\section{Travelling dissolution front in a permeable porous oxide}

\subsection{Model and statement of the result}

A porous silica layer occupies $0<x<L$ on an inert, impermeable substrate. Its pores are connected and filled with liquid, and from $t=0$ its outer face is in contact with aqueous HF. The layer is treated as a one-dimensional continuum with a solid volume fraction $s(x,t)$, initially uniform at $s_0$, and an HF concentration $C(x,t)$, counted in moles per volume of pore liquid. The pore walls recede at the speed $kC$, with constant $k$. The wetted wall area per total volume, $S$, is taken to be constant as long as solid remains. The removed solid fraction $u=s_0-s$ then obeys
\begin{equation}
\frac{\partial u}{\partial t}=kSC \qquad (u<s_0).
\label{eq:solid}
\end{equation}

Dissolving a unit volume of solid consumes $\beta$ moles of HF. The acid moves through the pores by diffusion, without flow. Its flux per total cross section is $-D\,\partial C/\partial x$, which defines the effective diffusivity $D$, also taken to be constant. The porosity is $\varepsilon=1-s=\varepsilon_0+u$, with $\varepsilon_0=1-s_0$, and the HF balance reads
\begin{equation}
\theta\,\frac{\partial(\varepsilon C)}{\partial t}
=D\,\frac{\partial^2 C}{\partial x^2}-\beta kSC .
\label{eq:acid}
\end{equation}
The switch $\theta$ equals 1 for the full balance. Setting $\theta=0$ drops the storage of acid in the pore liquid and defines the quasi-steady model.

The front $X(t)$ is the outer edge of the remaining solid. The skeleton stays in place until $s$ reaches zero, and the liquid in $x<X$ is stirred so that the edge is held at a fixed concentration $C_0$:
\begin{equation}
C(X,t)=C_0, \qquad u(X,t)=s_0 \quad\text{once the front moves}.
\label{eq:edge}
\end{equation}

The constants of the model form a length and a time,
\begin{equation}
\lambda=\sqrt{\frac{D}{\beta kS}}, \qquad t_0=\frac{s_0}{kSC_0}.
\label{eq:scales}
\end{equation}
The result to be derived is that, in an infinitely deep layer, the quasi-steady front moves at the speed
\begin{equation}
V_0=\frac{C_0}{s_0}\sqrt{\frac{kSD}{\beta}}=\frac{\lambda}{t_0}.
\label{eq:result}
\end{equation}
The first route finds this speed as the eigenvalue of a travelling wave. The second solves the initial-value problem by eliminating the concentration. Neither uses a result of the other.

\subsection{First route: travelling wave and phase plane}

Let the layer be infinitely deep, and seek a solution that moves with fixed shape at an unknown constant speed $V>0$. The fields depend on $\xi=x-X(t)$, with $dX/dt=V$, and a prime denotes $d/d\xi$. The wave is required to have $C>0$ at every finite $\xi\ge0$ and to join the unetched layer, so that $u$, $C$ and $C'$ tend to zero as $\xi\to\infty$. Since $\partial/\partial t=-V\,d/d\xi$, Eq.~\eqref{eq:solid} becomes
\begin{equation}
-Vu'=kSC .
\label{eq:wavesolid}
\end{equation}
Using this to replace the reaction term in Eq.~\eqref{eq:acid} gives
\begin{equation}
-\theta V(\varepsilon C)'=DC''+\beta Vu' .
\label{eq:waveacid}
\end{equation}
Every term is a derivative. Integration from $\xi$ to infinity yields
\begin{equation}
-DC'=V\,(\beta u+\theta\varepsilon C).
\label{eq:first}
\end{equation}
The diffusive flux at any plane of the wave thus supplies the acid consumed ahead of that plane and the acid that fills the pores as the wave advances.

By Eq.~\eqref{eq:wavesolid}, $u$ falls monotonically from $s_0$ to zero and can serve as the independent variable. The chain rule gives $C'=-(kSC/V)\,dC/du$, and Eq.~\eqref{eq:first} turns into
\begin{equation}
p\,C\,\frac{dC}{du}=\beta u+\theta\varepsilon C,
\qquad p=\frac{kSD}{V^2}.
\label{eq:phase}
\end{equation}
The trajectory in the $(u,C)$ plane must join the unetched state $(0,0)$ to the edge state $(s_0,C_0)$. These are two conditions on a first-order equation, and they determine the parameter $p$.

For $\theta=0$ the variables separate, and the trajectory through the origin is
\begin{equation}
p\,C^2=\beta u^2 .
\label{eq:line}
\end{equation}
It passes through the edge state if $pC_0^2=\beta s_0^2$, that is, if
\begin{equation}
V^2=\frac{kSD}{\beta}\,\frac{C_0^2}{s_0^2}.
\label{eq:eigen}
\end{equation}
The positive root is Eq.~\eqref{eq:result}.

The profiles follow from the same equations. Equation~\eqref{eq:line} states that $C/C_0=u/s_0$, so that Eq.~\eqref{eq:wavesolid} reads $u'=-u/(V_0t_0)=-u/\lambda$. Hence
\begin{equation}
C=C_0\,e^{-\xi/\lambda}, \qquad s=s_0\left(1-e^{-\xi/\lambda}\right).
\label{eq:profiles}
\end{equation}
The front is preceded by a partly dissolved zone of decay length $\lambda$.

The phase plane also bounds the effect of storage. Set $\theta=1$, so that the slope of the trajectory is $dC/du=(\beta u/C+\varepsilon)/p$, with $\varepsilon_0\le\varepsilon\le1$. For a constant $\eta>0$, let $a(\eta)$ be the positive root of
\begin{equation}
p\,a^2-\eta a-\beta=0 ,
\label{eq:slope}
\end{equation}
so that $a=(\beta/a+\eta)/p$. Wherever $C>a(1)\,u$, the slope is smaller than $a(1)$. The difference $C-a(1)\,u$ starts from zero and would have to decrease wherever it is positive, so it cannot become positive. Wherever $C<a(\varepsilon_0)\,u$, the slope is larger than $a(\varepsilon_0)$, and by the same argument $C-a(\varepsilon_0)\,u$ cannot become negative. At the edge, the ratio $q=C_0/s_0$ therefore lies between $a(\varepsilon_0)$ and $a(1)$.

The left side of Eq.~\eqref{eq:slope} is negative between zero and its positive root and positive beyond it. It follows that $\beta+\varepsilon_0q\le pq^2\le\beta+q$. Since $pq^2/\beta=V_0^2/V^2$, the speed of a wave with storage satisfies
\begin{equation}
\frac{V_0}{\sqrt{1+\delta}}\le V\le\frac{V_0}{\sqrt{1+\varepsilon_0\delta}},
\qquad \delta=\frac{C_0}{\beta s_0}.
\label{eq:bounds}
\end{equation}
The number $\delta$ is the acid contained in a volume of liquid at $C_0$, divided by the acid needed to dissolve the same volume of the layer. Storage slows the wave, and $V\to V_0$ as $\delta\to0$.

\subsection{Second route: time integration of the initial-value problem}

Take $\theta=0$, a finite thickness $L$ and the initial state $u=0$, $X=0$. No form is prescribed for the profiles or for $X(t)$. The impermeable substrate imposes $\partial C/\partial x=0$ at $x=L$.

Solid does not regrow, so a point $x>X(t)$ has held solid at all earlier times. Equations~\eqref{eq:solid} and \eqref{eq:acid} have therefore applied there since $t=0$. The first of them gives the removed fraction as the accumulated exposure to acid,
\begin{equation}
u(x,t)=kS\int_0^t C(x,t')\,dt' .
\label{eq:exposure}
\end{equation}
Now integrate the quasi-steady form of Eq.~\eqref{eq:acid} over time at fixed $x$, and multiply by $kS$. The coefficients are constant, so the time integral commutes with the space derivatives. Treating the substrate condition in the same way gives
\begin{equation}
\lambda^2\,\frac{\partial^2u}{\partial x^2}=u \quad (X<x<L),
\qquad \left.\frac{\partial u}{\partial x}\right|_{x=L}=0 .
\label{eq:closed}
\end{equation}
The concentration has dropped out, and time enters as a parameter. Whatever the earlier motion of the front, the solution is
\begin{equation}
u(x,t)=A(t)\cosh\frac{L-x}{\lambda},
\label{eq:shape}
\end{equation}
where $A(t)$ is the removed fraction at the substrate. Because $u$ decreases with depth, the solid vanishes from the outer side first.

At the edge $C=C_0$, so Eq.~\eqref{eq:solid} gives $\partial u/\partial t=kSC_0=s_0/t_0$ there. With a dot denoting $d/dt$,
\begin{equation}
\dot A\,\cosh\frac{L-X}{\lambda}=\frac{s_0}{t_0}.
\label{eq:rate}
\end{equation}

The dissolution has two stages. In the first, solid remains at the outer face and $X=0$. Equation~\eqref{eq:rate} with $A(0)=0$ gives $A=s_0t/[t_0\cosh(L/\lambda)]$, so that $u(0,t)=s_0t/t_0$. The layer loses solid at constant thickness until the outer face is used up at $t=t_0$, which is thus an induction time.

In the second stage the front moves, and the second condition in Eq.~\eqref{eq:edge} requires
\begin{equation}
A\,\cosh\frac{L-X}{\lambda}=s_0 .
\label{eq:level}
\end{equation}
Dividing Eq.~\eqref{eq:rate} by Eq.~\eqref{eq:level} removes the unknown position and leaves $\dot A=A/t_0$. The amplitude therefore grows exponentially from its value $s_0/\cosh(L/\lambda)$ at $t_0$. Inserting it into Eq.~\eqref{eq:level} gives the position of the front,
\begin{equation}
\cosh\frac{L-X}{\lambda}
=\cosh\!\left(\frac{L}{\lambda}\right)\exp\!\left(-\frac{t-t_0}{t_0}\right).
\label{eq:position}
\end{equation}
The logarithmic time derivative of this relation is
\begin{equation}
\dot X=\frac{\lambda}{t_0}\coth\frac{L-X}{\lambda}.
\label{eq:speed}
\end{equation}
As $L\to\infty$ at fixed $X$, the hyperbolic cotangent tends to 1 and the speed becomes $\lambda/t_0$, which is again Eq.~\eqref{eq:result}.

In the same limit Eq.~\eqref{eq:position} reduces to $X=V_0(t-t_0)$, and Eq.~\eqref{eq:shape} to $u=s_0e^{-(x-X)/\lambda}$. The quasi-steady front in a deep layer thus moves at its final speed, with its final shape, from the end of the induction time onward. A finite layer is cleared when $X=L$, at the time
\begin{equation}
t_{\mathrm c}=t_0\left[1+\ln\cosh\frac{L}{\lambda}\right].
\label{eq:clear}
\end{equation}
This tends to $t_0$ for $L/\lambda\to0$ and approaches $L/V_0+(1-\ln2)\,t_0$ for large $L/\lambda$.

The overall acid balance checks the moving solution. Write $z=(L-X)/\lambda$. The solid volume removed per unit area is $M=s_0X+\int_X^Lu\,dx=s_0X+s_0\lambda\tanh z$. By Eqs.~\eqref{eq:solid}, \eqref{eq:shape} and \eqref{eq:rate}, the concentration is $C=C_0\cosh[(L-x)/\lambda]/\cosh z$, so the flux entering the edge is $J=(DC_0/\lambda)\tanh z$. With Eq.~\eqref{eq:speed} and the identity $\beta s_0V_0=DC_0/\lambda$,
\begin{equation}
\beta\dot M=\beta s_0\dot X\tanh^2z=\beta s_0V_0\tanh z=J .
\label{eq:balance}
\end{equation}
The acid that enters equals the acid consumed.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes rest on Eqs.~\eqref{eq:solid}--\eqref{eq:edge}: a wall reaction of first order in HF, constant $k$, $S$, $D$ and $\beta$, a uniform initial solid fraction, and transport by diffusion in one dimension. The continuum description presupposes that $\lambda$ is large compared with the pore diameter.

Both take the skeleton to survive down to $s=0$. If it is instead carried off when $s$ falls to a value $s_{\mathrm c}$, with $C_0$ maintained at the new edge, the edge value of $u$ is $s_0-s_{\mathrm c}$. For $\theta=0$ both routes use $s_0$ through this edge value, so Eq.~\eqref{eq:result} then holds with $s_0-s_{\mathrm c}$ in place of $s_0$.

Both take $C_0$ to be the concentration at the moving edge. The quasi-steady wave draws the flux $\beta s_0V_0=C_0\sqrt{\beta kSD}$. If a bath at $C_{\mathrm b}$ supplies it as $h(C_{\mathrm b}-C_0)$, with a constant mass-transfer coefficient $h$, the value to be used in Eq.~\eqref{eq:result} is
\begin{equation}
C_0=\frac{C_{\mathrm b}}{1+\sqrt{\beta kSD}/h}.
\label{eq:bath}
\end{equation}

\paragraph{First route.}
It assumes an infinitely deep layer and a wave of fixed shape and constant speed. It uses no initial condition, so it gives no induction time and does not show that the wave is reached. The quasi-steady premise is not needed up to Eq.~\eqref{eq:phase}. This is why the route can bound the effect of storage, through Eq.~\eqref{eq:bounds}, for any wave that meets the stated conditions.

\paragraph{Second route.}
It assumes $\theta=0$ from the outset. With $\theta=1$, the time integration would leave the change in $\varepsilon C$ as an extra term in Eq.~\eqref{eq:closed}. By Eq.~\eqref{eq:solid} this term contains $\partial u/\partial t$, so time would no longer enter merely as a parameter. The route assumes neither a steady wave nor an infinite depth, and so it gives the effect of the substrate. By Eq.~\eqref{eq:speed}, $\dot X/V_0-1=2/(e^{2z}-1)$. The speed exceeds $V_0$ by less than a fraction $f$ as long as
\begin{equation}
L-X>\frac{\lambda}{2}\ln\!\left(1+\frac{2}{f}\right).
\label{eq:depth}
\end{equation}

\paragraph{Size of the two restrictions in a model sol-gel layer.}
Consider cylindrical pores of diameter $d=5$~nm and an edge concentration $C_0=1000~\mathrm{mol\,m^{-3}}$. The assumed parameters are a solid fraction $s_0=0.6$, a wall recession speed $kC_0=0.5~\mathrm{nm\,s^{-1}}$, a diffusivity $D=50~\mu\mathrm{m^2\,s^{-1}}$, a molar volume of the solid $v_{\mathrm m}=27~\mathrm{cm^3\,mol^{-1}}$, and a consumption of $n=6$ HF per SiO$_2$. The following values belong to this model.

The wetted area is held at its initial value $S=4\varepsilon_0/d=0.320~\mathrm{nm^{-1}}$, and $\beta=n/v_{\mathrm m}=0.222~\mathrm{mol\,cm^{-3}}$. Then $\lambda=1.19~\mu\mathrm{m}$, more than a hundred pore diameters, and $t_0=3.75$~s. The front speed is $V_0=316~\mathrm{nm\,s^{-1}}$, which exceeds the wall recession speed by the factor $S\lambda/s_0=632$.

The storage parameter is $\delta=0.75\,\%$. By Eq.~\eqref{eq:bounds}, storage lowers the wave speed by between $0.15\,\%$ and $0.37\,\%$. By Eq.~\eqref{eq:depth}, the quasi-steady speed stays within $1\,\%$ of $V_0$ while more than $3.14~\mu\mathrm{m}$ of the layer remains. A layer with $L=10~\mu\mathrm{m}$ meets this condition over the first $69\,\%$ of its thickness and clears at $t_{\mathrm c}=32.8$~s. A layer with $L=0.3~\mu\mathrm{m}$ meets it nowhere: at the end of the induction time it has already lost $96.9\,\%$ of the solid next to the substrate, and it clears at $t_{\mathrm c}=3.87$~s.

The clearing time $t_{\mathrm c}$ of Eq.~\eqref{eq:clear} is plotted against the thickness $L$ for this model, with $\lambda=1.19~\mu\mathrm{m}$ and $t_0=3.75$~s held fixed. Layers much thinner than $\lambda$ dissolve almost uniformly and clear at about $t_0$, whatever their thickness. Beyond a few $\lambda$ the curve joins the asymptote $L/V_0+(1-\ln2)\,t_0$, and the time is set increasingly by the travel of the front at the speed $V_0$.

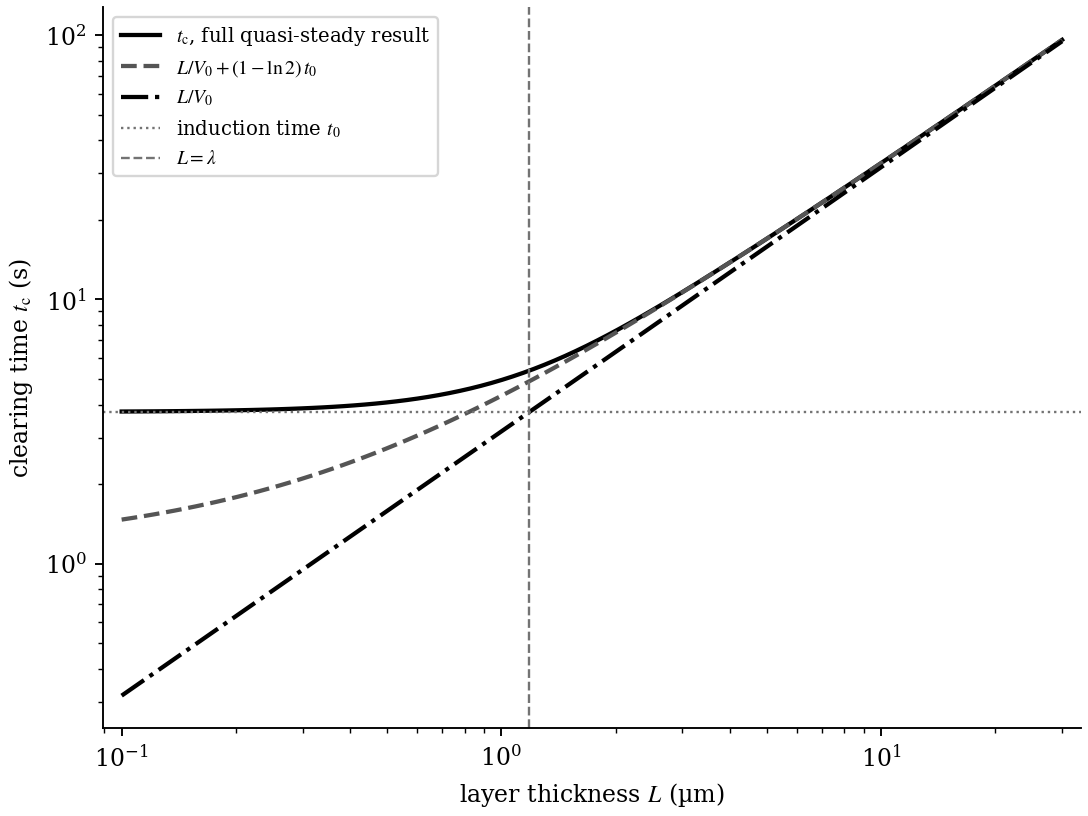

